# Thermal runaway under a laser when absorptance rises exponentially

A semiconductor plate that absorbs more strongly as it warms can lose its cool steady state at a definite laser power. If the absorptance is $A_0e^{\Delta T/T_s}$ and the thermal resistance to the heat sink is a constant $G$, the cool steady states end at

$$\Delta T_c=T_s,\qquad P_c=\frac{T_s}{e\,G A_0},$$

where $e$ is Euler's number. Above $P_c$ the only steady state has saturated absorption. The derivation below also gives the stability of each state and the power at which a hot plate returns to the cool branch.

## Premises and conventions

1. The plate has one temperature $T=T_0+\Delta T$, where $T_0$ is the fixed temperature of the heat sink.
2. Heat leaves through a constant thermal resistance $G$, measured in K/W. The heat flow to the sink is $\Delta T/G$.
3. The incident power $P$ is constant in time. The absorptance $A$ is the absorbed fraction of the incident power, so the plate absorbs $PA$.
4. The absorptance depends on temperature as
$$A(\Delta T)=\begin{cases}A_0\,e^{\Delta T/T_s}, & A_0e^{\Delta T/T_s}<A_{\rm sat},\\ A_{\rm sat}, & \text{otherwise.}\end{cases}$$
Here $A_0$ is the absorptance at the sink temperature, $T_s>0$ is the rise that multiplies absorptance by $e$, and $A_{\rm sat}>eA_0$.
5. The plate has a constant heat capacity $C>0$.

Energy conservation then reads

$$C\,\frac{d\Delta T}{dt}=P\,A(\Delta T)-\frac{\Delta T}{G}.\tag{1}$$

## Step 1: reduce the balance to one parameter

In a steady state the left side of (1) is zero. In the exponential range this gives

$$\Delta T=G P A_0\,e^{\Delta T/T_s}.\tag{2}$$

Define the scaled rise and the scaled power

$$x=\frac{\Delta T}{T_s},\qquad p=\frac{G P A_0}{T_s}.$$

Both are pure numbers. Dividing (2) by $T_s$ gives $x=p\,e^{x}$, or

$$p=x\,e^{-x}.\tag{3}$$

Equation (3) gives the power that holds the plate at a chosen rise. Finding the steady states at a chosen power means finding every $x$ at which the right side equals $p$.

## Step 2: find the largest power that allows a balance

Differentiating (3) gives

$$\frac{dp}{dx}=(1-x)\,e^{-x}.\tag{4}$$

The exponential is positive, so the sign is that of $1-x$. The function $xe^{-x}$ rises from 0 at $x=0$ to its maximum at $x=1$, and falls for $x>1$. Its maximum is

$$p_c=1\cdot e^{-1}=\frac1e.$$

For the exponential law taken without saturation, this gives three cases:

- For $0<p<1/e$ there are two steady states, one with $x<1$ and one with $x>1$.
- For $p=1/e$ the two merge at $x=1$.
- For $p>1/e$ there is none.

The states with $x<1$ form the cool branch, because they connect continuously to $\Delta T=0$ at $P=0$. Restoring the units in $x=1$ and $p=1/e$ gives

$$\boxed{\Delta T_c=T_s,\qquad P_c=\frac{T_s}{e\,G A_0}}\tag{5}$$

The absorptance at this point is $eA_0$. Since $eA_0<A_{\rm sat}$, the end of the cool branch lies inside the exponential range, as the derivation requires.

Result (5) can be checked against the heat flow. At threshold the plate absorbs $P_c\,eA_0=T_s/G$, which is the heat that the resistance carries at a rise of $T_s$. An absorptance fixed at $A_0$ would give the rise $GP_cA_0=T_s/e$ at the same power. Thermal feedback therefore multiplies the rise by $e$ at the threshold.

## Step 3: follow the cool branch up to its end

The cool solution of (3) can be written with the principal branch $W_0$ of the Lambert function, which is defined by $W_0(y)e^{W_0(y)}=y$ and $W_0\ge-1$. Writing (3) as $(-x)e^{-x}=-p$ gives

$$\Delta T=-T_s\,W_0\!\left(-\frac{G P A_0}{T_s}\right),\qquad P\le P_c.\tag{6}$$

The condition $W_0\ge-1$ selects $x\le1$, which is the cool branch.

The sensitivity to power follows from (4):

$$\frac{dx}{dp}=\frac{e^{x}}{1-x}.$$

It diverges as $x\to1$. To find the shape of the branch there, set $x=1-u$ with small $u>0$. Since $P/P_c=e\,p$, equation (3) becomes

$$\frac{P}{P_c}=(1-u)\,e^{u}=1-\frac{u^2}{2}+O(u^3).$$

To leading order, $u=\sqrt{2(1-P/P_c)}$, and hence

$$\Delta T\simeq T_s\left[1-\sqrt{2\left(1-\frac{P}{P_c}\right)}\,\right]\qquad (P\to P_c\ \text{from below}).\tag{7}$$

The rise stays finite at the threshold while its slope against power becomes infinite.

## Step 4: decide which states are stable

Measure time in units of $GC$ by setting $\tau=t/(GC)$. In the exponential range, (1) becomes

$$\frac{dx}{d\tau}=p\,e^{x}-x.\tag{8}$$

Let $x$ differ from a steady value $x_*$ by a small amount $\delta$. Linearising (8) and using $p\,e^{x_*}=x_*$ gives

$$\frac{d\delta}{d\tau}=\left(p\,e^{x_*}-1\right)\delta=(x_*-1)\,\delta.$$

A disturbance decays if $x_*<1$ and grows if $x_*>1$. The cool branch is therefore stable, and the second exponential state is unstable.

Now start the plate at the sink temperature, $x=0$, and switch on a constant power.

**Below threshold.** For $p<1/e$ the right side of (8) is positive from $x=0$ up to the cool steady value. The temperature rises monotonically towards that value and does not cross it.

**Above threshold.** The right side of (8) has zero derivative with respect to $x$ where $p\,e^x=1$, that is, at $x=-\ln p$. Its second derivative $p\,e^x$ is positive, so this point is the minimum, and

$$p\,e^x-x\ \ge\ 1+\ln p.\tag{9}$$

For $p>1/e$ the bound $1+\ln p$ is positive. The heating rate then stays above a positive constant, and the temperature keeps rising until absorption saturates. This is the runaway.

## Step 5: find where saturation stops the rise

Let $r=A_{\rm sat}/A_0$, so that $r>e$. Saturation begins at $x=\ln r$. Beyond it the balance is $dx/d\tau=pr-x$, with the steady solution

$$x_{\rm hot}=p\,r,\qquad\text{or}\qquad \Delta T_{\rm hot}=G P A_{\rm sat}.\tag{10}$$

This solution is consistent if it lies in the saturated range, which requires $p\,r\ge\ln r$. The hot branch thus begins at

$$p_h=\frac{\ln r}{r},\qquad P_h=\frac{T_s\ln(A_{\rm sat}/A_0)}{G A_{\rm sat}}.\tag{11}$$

To compare $p_h$ with $1/e$, note that $(\ln r)/r$ has the derivative $(1-\ln r)/r^2$. This is negative for $r>e$, and the function equals $1/e$ at $r=e$. Hence $p_h<1/e$, or $P_h<P_c$.

Two consequences follow:

- For every $P>P_c$ the hot state exists, and it is the only steady state. A disturbance obeys $d\delta/d\tau=-\delta$, so the state is stable.
- For $P_h<P<P_c$ there are three steady states: a stable cool one, an unstable one with $1<x<\ln r$, and a stable hot one. The plate's history selects between the two stable states.

A plate that has run away therefore does not return to the cool branch when the power is lowered slowly to just below $P_c$. The power must fall below $P_h$.

## Step 6: obtain $T_s$ from thermally generated carriers

Consider lightly doped germanium at a wavelength of 10.6 µm. The photon energy is $hc/\lambda=$ 0.117 eV. The fundamental gap is 0.66 eV at 300 K (compiled value, Wing 2021). One photon has too little energy to lift an electron across this gap.

The model for the plate adds these premises:

- Free electrons and holes are the only absorbers, with temperature-independent absorption cross-sections.
- Doping is so light that both carrier densities equal the intrinsic density $n_i$.
- Below saturation, absorptance is proportional to carrier density.
- The carriers obey Boltzmann statistics in parabolic bands, with constant effective masses and a constant gap $E_g$.

The effective densities of states each vary as $T^{3/2}$, so $n_i^2\propto T^3e^{-E_g/(k_BT)}$. Taking the square root and setting $b=E_g/(2k_B)$ gives

$$A(T)=A_0\left(\frac{T}{T_0}\right)^{3/2}\exp\!\left(\frac{b}{T_0}-\frac{b}{T}\right).\tag{12}$$

The logarithmic slope is

$$\frac{d\ln A}{dT}=\frac{b}{T^2}+\frac{3}{2T}.\tag{13}$$

The exponential law of premise 4 replaces $\ln A$ by its tangent at $T_0$. Matching the slopes there gives

$$\frac1{T_s}=\frac{E_g}{2k_BT_0^2}+\frac{3}{2T_0}.\tag{14}$$

**The direction of the tangent error.** The slope (13) decreases with temperature, so $\ln A$ is concave and lies below its tangent for $T>T_0$. At each rise $\Delta T>0$, law (12) therefore gives a smaller absorptance than the exponential. The power needed to hold that rise, $\Delta T/(GA)$, is larger. This holds in particular at $\Delta T=T_s$, so the threshold from (12) lies above $P_c$. Within this carrier model, (5) with (14) is a lower bound on the runaway power.

**The threshold from the carrier law itself.** The holding power is $P=\Delta T/(GA)$, and its derivative vanishes where

$$\Delta T\,\frac{d\ln A}{dT}=1.$$

Inserting (13) with $\Delta T=T-T_0$ and multiplying by $T^2$ gives $(T-T_0)\left(b+\tfrac32T\right)=T^2$, or

$$\tfrac12T^2+\left(b-\tfrac32T_0\right)T-bT_0=0.$$

The product of the two roots is negative, so there is one positive root:

$$T_f=-\left(b-\tfrac32T_0\right)+\sqrt{\left(b-\tfrac32T_0\right)^2+2bT_0}.\tag{15}$$

The quadratic is negative between $T_0$ and $T_f$ and positive above $T_f$. The holding power correspondingly rises up to $T_f$ and falls beyond it, so (15) marks its maximum.

## Numerical illustration: a germanium plate on a cooled stage

A uniformly lit plate rests on a stage at 300 K. Heat leaves through the back contact alone. The following parameters are assumed for the model:

| Assumed parameter | Value |
|---|---|
| Plate thickness $d$ | 0.5 mm |
| Plate area $S$ | 1 cm² |
| Contact conductance $h_c$ | 2000 W/(m² K) |
| Absorptance at the stage temperature $A_0$ | 0.02 |
| Saturated absorptance $A_{\rm sat}$ | 0.5 |

**Thermal resistance.** The contact gives $G=1/(h_cS)=$ 5 K/W.

**Uniform temperature.** Let the absorbed power be spread evenly through the thickness, and let $q=PA/S$ be the heat flux into the contact. At depth $z$ below the front face the flux is $qz/d$. With thermal conductivity $k$, the temperature difference between the faces is

$$\int_0^d\frac{qz}{kd}\,dz=\frac{qd}{2k}.$$

The drop across the contact is $q/h_c$, so the ratio of the two is $h_cd/(2k)$. With $k=$ 58 W/(m K) (compiled value, Ioffe Institute), taken as constant, the ratio is 0.00862. The difference inside the plate is less than one hundredth of the contact drop, which supports the use of one plate temperature.

**Threshold.** Equation (14) gives $T_s=$ 21.0 K. From (5), the cool branch ends at

$$P_c=\frac{T_s}{e\,GA_0}=77.4\ \text{W},$$

with a rise of 21.0 K and an absorptance of 0.0544. The absorbed power at this point is 4.21 W.

**A point on the cool branch.** At an incident power of 60 W, equation (6) gives a steady rise of 9.37 K. An absorptance fixed at $A_0$ would give 6 K.

**The hot branch.** At $P_c$ the saturated steady state has a rise of 193 K. Once the plate is hot, (11) requires the power to fall below 27.1 W before the plate returns to the cool branch.

Which temperature rises can the plate hold at a given incident power? The curve shows the power $\Delta T/(GA)$ that balances each rise under the exponential law with saturation, for $G=$ 5 K/W, $T_s=$ 21.0 K, $A_0=$ 0.02 and $A_{\rm sat}=$ 0.5. A horizontal line at the chosen power meets it three times between $P_h$ and $P_c$, with the unstable state on the falling part, but only once above $P_c$, on the hot branch.

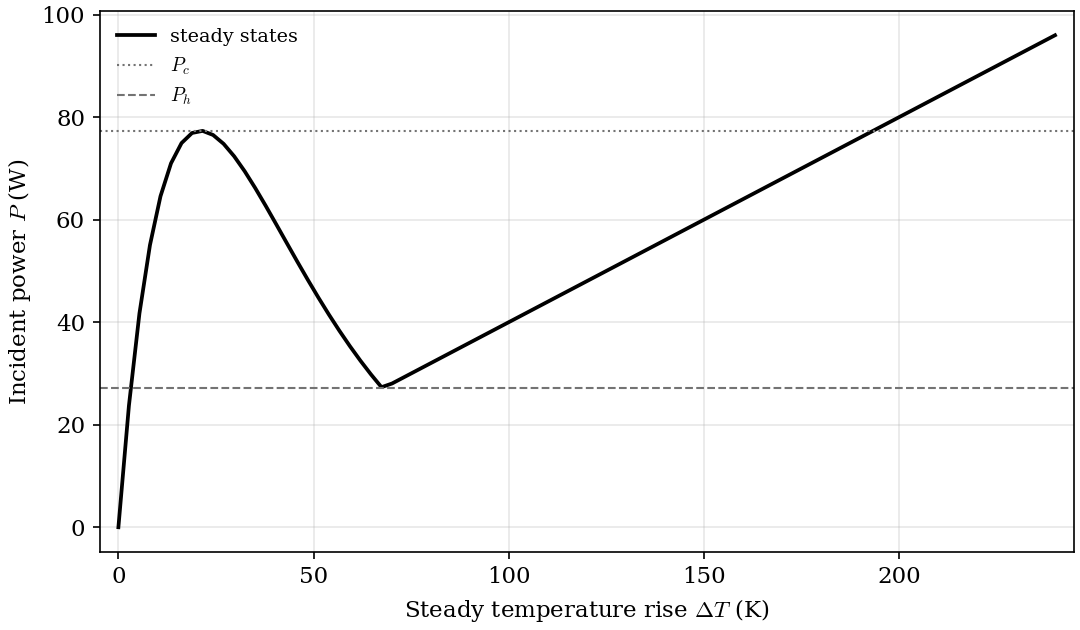

**Effect of the tangent.** With the carrier law (12), the cool branch ends at a rise of 24.4 K and a power of 83.1 W. This threshold is 7.4 percent above $P_c$, in agreement with the lower bound proved in Step 6.

These powers belong to the model plate, since they rest on the assumed contact and absorptances. For fixed $T_s$, equation (5) shows how they scale: doubling either $G$ or $A_0$ halves the threshold power, while the rise at threshold remains $T_s$.